# RF gain of a quadrature-biased Mach-Zehnder photonic link

I want the ratio of the RF power that a photodiode delivers to its load to the RF power that enters the modulator. I first write the photocurrent for a sinusoidal drive of any size, then take the small-signal limit with a bound on the error.

## Premises and conventions

Signals are real functions of time, amplitudes are peak values, and RF powers are averages over one period. Optical fields are complex envelopes scaled so that their squared magnitude is the optical power. I assume the following.

1. **Light source.** The laser delivers a constant power $P_0$ to the modulator.
2. **Interferometer.** The splitter and the combiner divide power equally. Both arms have the same amplitude transmission $t$. One output port feeds the link.
3. **Phase shifter.** The phase difference between the arms is linear in voltage. A voltage change $V_\pi>0$ changes it by $\pi$.
4. **Low frequency.** The modulator and the photodiode follow the drive without lag or roll-off. A fixed propagation delay shifts the time origin and leaves amplitudes unchanged, so I drop it.
5. **Modulator input.** At the drive frequency the modulator input is a resistance $R_i$, and the voltage across it is the voltage that acts on the phase shifter.
6. **Photodiode.** The photocurrent is $\mathcal{R}$ times the received optical power, with a constant responsivity $\mathcal{R}$. The diode acts as a current source.
7. **Load.** All signal current at the drive frequency passes through the load resistance $R_o$.

The gain is
$$G=\frac{P_{\rm out}}{P_{\rm in}},$$
where $P_{\rm in}$ is the RF power delivered to $R_i$ and $P_{\rm out}$ is the power delivered to $R_o$ at the drive frequency.

## Step 1: from arm phases to photocurrent

The splitter puts a field of magnitude $\sqrt{P_0/2}$ into each arm. The combiner adds the two arm fields with a factor $1/\sqrt2$. With arm phases $\phi_1$ and $\phi_2$, the output field is
$$E=\frac{t\sqrt{P_0}}{2}\left(e^{i\phi_1}+e^{i\phi_2}\right).$$

Its squared magnitude contains two unit terms and a cross term $2\cos(\phi_1-\phi_2)$. Writing $\theta=\phi_1-\phi_2$, I get
$$|E|^2=\frac{|t|^2P_0}{2}\,(1+\cos\theta).$$

Let $L$ be the constant fraction of this power that reaches the photodiode. The received power and the photocurrent are then
$$P=P_q(1+\cos\theta),\qquad i=I(1+\cos\theta),$$
with
$$P_q=\frac{L|t|^2P_0}{2},\qquad I=\mathcal{R}P_q.$$

By premise 3, an RF voltage $v$ on top of the bias gives
$$\theta=\theta_b+\frac{\pi v}{V_\pi}.$$

Quadrature means that $\cos\theta_b=0$. I choose the rising slope, $\theta_b=-\pi/2$. Since $\cos(x-\pi/2)=\sin x$,
$$i=I\left[1+\sin\left(\frac{\pi v}{V_\pi}\right)\right].$$

The other quadrature point, $\theta_b=+\pi/2$, reverses the sign of the sine. That reverses the RF phase and leaves the RF power unchanged.

## Step 2: average current under drive

I apply $v=V\sin u$ with $u=\omega t'$, where $t'$ is time, and define the modulation depth
$$m=\frac{\pi V}{V_\pi}.$$
The photocurrent becomes
$$i(u)=I\left[1+\sin(m\sin u)\right].$$

Replacing $u$ by $u+\pi$ reverses the sign of $\sin u$, and therefore of $\sin(m\sin u)$. The second term averages to zero over a period, so
$$\langle i\rangle=I.$$

This identifies $I$ as the average photocurrent at quadrature, whatever the size of the sinusoidal drive. The average received power is likewise $P_q$.

## Step 3: current at the drive frequency

The coefficient of $\cos u$ in the Fourier series of $i$ is proportional to
$$\int_0^{2\pi}\sin(m\sin u)\cos u\,du.$$
For $m>0$ the integrand is the derivative of $-\cos(m\sin u)/m$, which is periodic, so the integral vanishes. The fundamental is therefore a pure sine, with amplitude
$$I_1=\frac{I}{\pi}\int_0^{2\pi}\sin(m\sin u)\sin u\,du.$$

To evaluate it, I use the integral representation of the Bessel function,
$$J_1(m)=\frac{1}{2\pi}\int_0^{2\pi}\cos(u-m\sin u)\,du.$$

Expanding the cosine gives two terms. The first, $\cos u\cos(m\sin u)$, is the derivative of the periodic function $\sin(m\sin u)/m$ and integrates to zero. The second, $\sin u\sin(m\sin u)$, is the integrand that I need. Hence
$$I_1=2I\,J_1(m).$$

## Step 4: the two powers

The average of $\sin^2u$ over a period is $1/2$. The modulator input and the load therefore receive
$$P_{\rm in}=\frac{V^2}{2R_i},\qquad P_{\rm out}=\frac{I_1^2R_o}{2}.$$

The factors of $1/2$ cancel in the ratio:
$$\frac{P_{\rm out}}{P_{\rm in}}=\left(\frac{I_1}{V}\right)^2R_iR_o.$$

Substituting $I_1=2IJ_1(m)$ and $V=mV_\pi/\pi$, I find the gain at finite drive,
$$G(m)=\left(\frac{\pi I}{V_\pi}\right)^2R_iR_o\,C(m),\qquad C(m)=\left[\frac{2J_1(m)}{m}\right]^2.$$

The factor $C(m)$ carries the whole dependence on drive amplitude.

## Step 5: small-signal limit with a bound

I need $C(m)\to1$ as $m\to0$, and I want to know how far $C$ can lie from 1 at finite $m$. Let $s=\sin u$. Because $\int_0^{2\pi}s^2\,du=\pi$, the integral for $I_1$ gives
$$1-\frac{I_1}{Im}=\frac{1}{\pi m}\int_0^{2\pi}\left[ms-\sin(ms)\right]s\,du.$$

For $x\ge0$, the sine obeys
$$0\le x-\sin x\le\frac{x^3}{6}.$$
For negative $x$ the difference $x-\sin x$ changes sign together with $x$. The product $[ms-\sin(ms)]s$ therefore lies between zero and $m^3s^4/6$ for either sign of $s$. With $\int_0^{2\pi}s^4\,du=3\pi/4$,
$$0\le1-\frac{I_1}{Im}\le\frac{m^2}{8}.$$

For $m^2\le8$ the lower bound on $I_1/(Im)$ is non-negative, so I may square the inequality:
$$\left(1-\frac{m^2}{8}\right)^2\le C(m)\le1.$$
The left side equals $1-m^2/4+m^4/64$, which is at least $1-m^2/4$. Therefore
$$1-\frac{m^2}{4}\le C(m)\le1.$$

Step 5 confines $C(m)$ between these two bounds, and the plot shows all three against the modulation depth $m$, the only parameter on which they depend. The lower bound follows $C(m)$ closely at small $m$ and falls away from it as the drive grows. At $m=1$ the gain factor is 0.775, while the lower bound is 0.75.

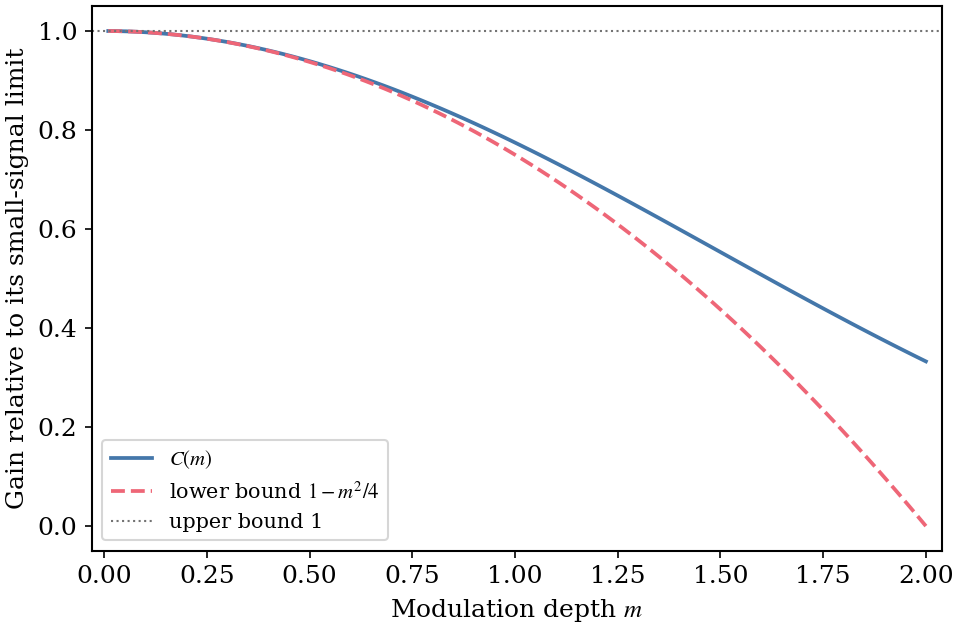

Both bounds tend to 1 as $m\to0$. The low-frequency, small-signal RF power gain is
$$\boxed{G=\left(\frac{\pi I}{V_\pi}\right)^2R_iR_o}$$

The units agree: $I/V_\pi$ is a conductance, and its square multiplied by two resistances is a pure number.

## What the result depends on

**Optical power.** Since $I=\mathcal{R}P_q$,
$$G=\left(\frac{\pi\mathcal{R}P_q}{V_\pi}\right)^2R_iR_o.$$
At fixed responsivity, half-wave voltage, bias and resistances, the gain grows as the square of the average received optical power. Doubling that power multiplies $G$ by four, an increase of 6.02 dB. The signal current is linear in optical power, and the RF power is quadratic in the current.

**Bias.** The gain formula contains the average current at quadrature. For another bias phase, differentiating the photocurrent at $v=0$ gives
$$\left.\frac{di}{dv}\right|_{v=0}=-\frac{\pi I}{V_\pi}\sin\theta_b.$$
At fixed laser power the small-signal gain therefore carries a factor $\sin^2\theta_b$, which is largest at quadrature.

The average current in the small-signal limit is $I_{\rm av}=I(1+\cos\theta_b)$. Away from the transmission null I can eliminate $I$ with
$$\frac{\sin\theta_b}{1+\cos\theta_b}=\tan\frac{\theta_b}{2},$$
which gives
$$G_b=\left(\frac{\pi I_{\rm av}}{V_\pi}\right)^2R_iR_o\tan^2\frac{\theta_b}{2}.$$
At $\theta_b=\pm\pi/2$ the last factor is 1 and the boxed result returns. At any other bias away from the transmission null, the small-signal average current has to be used with the factor $\tan^2(\theta_b/2)$.

**Source matching.** Let the RF source have an open-circuit amplitude $V_s$ and a series resistance $R_s$. It delivers
$$P_{\rm in}=\frac{V_s^2R_i}{2(R_s+R_i)^2},$$
while its available power is $V_s^2/(8R_s)$. The ratio of delivered to available power is
$$\frac{4R_sR_i}{(R_s+R_i)^2}=1-\left(\frac{R_s-R_i}{R_s+R_i}\right)^2.$$
For $R_s=R_i$ this ratio is 1, and $G$ is also the gain referred to available source power.

**Current division.** If a fraction $\kappa$ of the signal current reaches the load, $P_{\rm out}$ and $G$ acquire a factor $\kappa^2$. A resistor equal to $R_o$ in parallel with the load gives $\kappa=1/2$ and reduces the gain to one quarter of the boxed value.

## Where power gain comes from

The formula sets no ceiling of 1 on $G$, so I check the energy balance in one circuit. A supply of voltage $V_B$, the photodiode and the load are in series, and the full photocurrent flows through all three. The diode stays reverse-biased throughout the cycle if
$$V_B>R_oi_{\max},$$
where $i_{\max}$ is the peak photocurrent.

The photocurrent is non-negative, so $i^2\le i_{\max}i$ at each instant. Averaging this gives
$$R_o\langle i^2\rangle\le R_oi_{\max}I<V_BI.$$

The left side is the total power in the load, DC and RF together. The right side is the average power from the supply. The supply thus covers the whole load power, and the modulator input controls its release through the light. A gain above 1 is consistent with energy conservation.

For $m\le\pi/2$, the largest value of $\sin(m\sin u)$ is $\sin m$. The reverse-bias condition then reads
$$V_B>R_oI(1+\sin m).$$

## Numerical illustration

I take a link with a bulk lithium niobate modulator of half-wave voltage $V_\pi=$ 4 V and an InGaAs photodiode carrying an average photocurrent $I=$ 50 mA at quadrature. The modulator input resistance and the load resistance are assumed to be $R_i=$ 50 Ω and $R_o=$ 50 Ω. The numbers below belong to this model link under the premises above.

The small-signal slope of photocurrent against voltage is
$$\frac{\pi I}{V_\pi}=39.3\ \text{mA/V}.$$

Squaring it and multiplying by the two resistances gives
$$G=3.86,\qquad 10\log_{10}G=5.86\ \text{dB}.$$

The link therefore has RF power gain above 1 without an electrical amplifier in the model.

To test the small-signal limit, I set the delivered drive power to 1 mW. The drive amplitude is $V=\sqrt{2P_{\rm in}R_i}=$ 0.316 V, and the modulation depth is $m=$ 0.248. The results are:

| Quantity | Value |
|---|---|
| Output power from the small-signal gain | 3.86 mW |
| Output power with the factor $C(m)$ | 3.80 mW |
| Reduction of gain, $1-C(m)$ | 1.53 % |
| Upper bound on the reduction, $m^2/4$ | 1.54 % |
| Supply voltage that $V_B$ must exceed in the series circuit | 3.11 V |

The calculated reduction lies below its bound, and the output power at this drive exceeds the input power even with the reduction included.